THE TIETZ POTENTIAL AND THE n + l RULE: A WRONG ATTEMPT AND ITS REPAIR

The attempt below is wrong. It asks at which nuclear charge the subshells 4d, 5p and 6s become bound in a statistical model of the atom, and one false line leads it to three different answers. At each "Predict", cover what follows and write down your own next step.

Premises

Use atomic units and treat the nuclear charge Z as continuous. A nonrelativistic electron, with no exchange or spin–orbit term, moves in the potential V = −Zχ/r of a neutral atom. The screening function χ depends on x = r/b, where b = ½(3π/4)^(2/3) Z^(−1/3) is the Thomas–Fermi length. Assume the Tietz form χ = (1 + ax)^(−2). With R = b/a,

V(r) = −Z/[r(1 + r/R)²].   (1)

Write s = r/R and λ = 2ZR. A level has orbital quantum number l and nᵣ radial nodes. Its principal quantum number is defined as n = nᵣ + l + 1.

1. The wrong attempt

Step 1. Fix a by requiring that the Thomas–Fermi density ρ = (2|V|)^(3/2)/(3π²) contain Z electrons:

Z = ∫4πr²ρ dr = [4/(3π)] λ^(3/2) ∫s^(1/2)(1 + s)^(−3) ds = λ^(3/2)/6.   (2)

Both integrals run from 0 to ∞, and the second equals π/8. Hence λ = (6Z)^(2/3), which grows with Z. From R = λ/(2Z) follows a = b/R = (π/8)^(2/3) = 0.536.

Step 2. Each level becomes bound as its energy passes through zero. At zero energy the radial function u, which is r times the radial factor of the wave function, obeys

d²u/ds² = Uu,   U = l(l + 1)/s² − λ/[s(1 + s)²].   (3)

The regular solution starts as s^(l+1).

Predict: which behaviour at large s marks the arrival of a new level?

The attractive term falls as s^(−3), so far out u is a combination of a part growing as s^(l+1) and a part going as s^(−l). Since r|V| is integrable, Sturm's oscillation theorem applies: the number of bound levels of given l equals the number of nodes of the regular zero-energy solution. A new node enters from infinity when the growing part vanishes. The threshold condition is therefore u ∝ s^(−l) at large s, which for l = 0 means that u tends to a constant.

Step 3. The function w = s^(l+1)/(1 + s)^(2l+1) has the required behaviour at both ends. Differentiating twice gives

(1/w) d²w/ds² = l(l + 1)/s² − (2l + 1)(2l + 2)/[s(1 + s)²].

Put u = wF(t) with t = s/(1 + s), so that 0 < t < 1 and dt/ds = (1 + s)^(−2). Insert this in (3) and multiply by s(1 + s)²/w. With primes for d/dt,

t(1 − t)F″ + (2l + 2)(1 − 2t)F′ + [λ − (2l + 1)(2l + 2)]F = 0.   (4)

Step 4. For the series F = Σ cₖtᵏ with c₀ = 1, equation (4) requires

(k + 1)(k + 2l + 2)cₖ₊₁ = [k(k + 4l + 3) + (2l + 1)(2l + 2) − λ]cₖ.   (5)

Predict: may the series go on without end?

If it does, cₖ₊₁/cₖ = 1 + 2l/k + O(1/k²), so cₖ goes as k^(2l). Then F grows as (1 − t)^(−2l−1) = (1 + s)^(2l+1), and u grows as s^(l+1). At a threshold the series must therefore stop. The polynomial solutions of (4) are Gegenbauer polynomials in 1 − 2t, whose zeros are simple and lie in 0 < t < 1, so the degree equals nᵣ.

Step 5. Set the bracket in (5) to zero at k = nᵣ and write the result as a product of consecutive integers:

λ = M(M + 1),   M = nᵣ + l + 1 = n.   (6)

With (2), this gives Z = [n(n + 1)]^(3/2)/6.

Wrong answer: 4d appears at Z = 14.9, 5p at Z = 27.4 and 6s at Z = 45.4, and subshells of equal n appear together.

2. The symptom

Predict: without solving (3), how large must λ be for U to be negative anywhere?

Write U = [l(l + 1) − λs/(1 + s)²]/s². The largest value of s/(1 + s)² is 1/4, reached at s = 1. If λ ≤ 4l(l + 1), then U is nowhere negative. A solution that starts positive and rising then curves upward and keeps rising, so it cannot meet the threshold condition. A threshold requires

λ > 4l(l + 1).   (7)

For a d level this means λ > 24. The attempt puts the 4d threshold at λ = 20. It claims a new level at a strength where the centrifugal term exceeds the attraction at every radius.

3. The faulty line

Predict: test (6) on the nodeless case F = 1. What does (4) demand?

It demands λ = (2l + 1)(2l + 2), whereas (6) with nᵣ = 0 gives (l + 1)(l + 2). Line (6) is the faulty one: it has nᵣ + l + 1 where nᵣ + 2l + 1 belongs. The number 2l + 1 is the difference between the exponents l + 1 and −l at the two ends, and it entered through the denominator of w.

With the λ of (6), the bracket in (5) at k = nᵣ equals l(2nᵣ + 3l + 3). This vanishes for l = 0, so a check on s levels would have let the slip pass.

4. The mended derivation

Steps 1 to 4 stand.

Predict: factorise k(k + 4l + 3) + (2l + 1)(2l + 2).

With m = 2l + 1, the expression is k² + (2m + 1)k + m(m + 1) = (k + m)(k + m + 1). The series therefore stops at k = nᵣ when

2ZR = λ = M(M + 1),   M = nᵣ + 2l + 1 = n + l.   (8)

The smallest threshold for a given l is (2l + 1)(2l + 2) = 4l(l + 1) + 2l + 2, so every threshold satisfies (7). Combining (8) with (2) gives the charge at which a level appears:

Z(M) = [M(M + 1)]^(3/2)/6 = (M³/6)(1 + 1/M)^(3/2).   (9)

This is the n + l rule for the potential (1). Subshells with equal n + l are degenerate at zero energy and become bound together, and the groups appear in order of rising M. Because the thresholds within a group coincide, they set no order inside it. The ratio of Z(M) to M³/6 tends to 1 at large M; at M = 6 it is 1.26.

Predict: find the 4d function at its threshold.

Here l = 2 and nᵣ = 1, so M = 6 and λ = 42. Equation (5) gives c₁ = −2 and c₂ = 0. Thus F = 1 − 2t and

u = s³(1 − s)/(1 + s)⁶.

This solves (3), has one node, at r = R, and falls as s^(−2), as required.

5. The size of the error

The subshells 4d, 5p and 6s have (nᵣ, l) = (1, 2), (3, 1) and (5, 0). All three have M = 6 and appear at Z(6) = 45.4. The slip multiplies this charge by [n(n + 1)/(M(M + 1))]^(3/2):

4d: wrong λ = 20, wrong Z = 14.9, too low by 30.5, or 67%.
5p: wrong λ = 30, wrong Z = 27.4, too low by 18.0, or 40%.
6s: λ = 42 and Z = 45.4, unchanged because l = 0.

The threshold charge Z from (9) is plotted against n for l = 0, 1 and 2, with curves joining the integer values of n at which levels exist. Each unit of l shifts the curve one unit to the left, so 4d, 5p and 6s lie at the same height, Z(6) = 45.4. The faulty condition (6) puts every subshell on the l = 0 curve, which lowers 4d to Z = 14.9 and 5p to Z = 27.4.

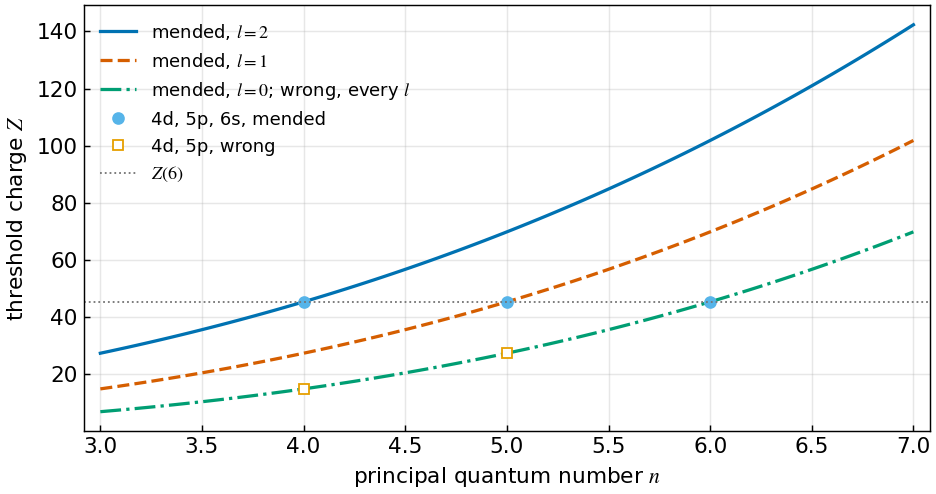

Now fill the groups in order of M, with 2(2l + 1) places for each l that satisfies 2l + 1 ≤ M. The first five groups hold 2, 2, 8, 8 and 18 electrons, 38 in all. By this count the group 4d, 5p, 6s takes electrons 39 to 56, beginning at Y and ending at Ba. The model's common threshold Z(6) lies inside this interval, above its start. The wrong thresholds for 4d and 5p both lie below it.

Predict: how many one-electron states, counting spin, does each formula bind at Y?

For Z = 39, equation (2) gives λ = 37.97, between the thresholds λ = 30 and λ = 42. The mended condition (8) binds the groups with n + l ≤ 5. They contain 38 states, one fewer than the 39 electrons to which the density was normalised. The faulty condition (6) binds every shell with n ≤ 5, each with 2n² states. That makes 110 states, 2.9 times the number that the potential binds.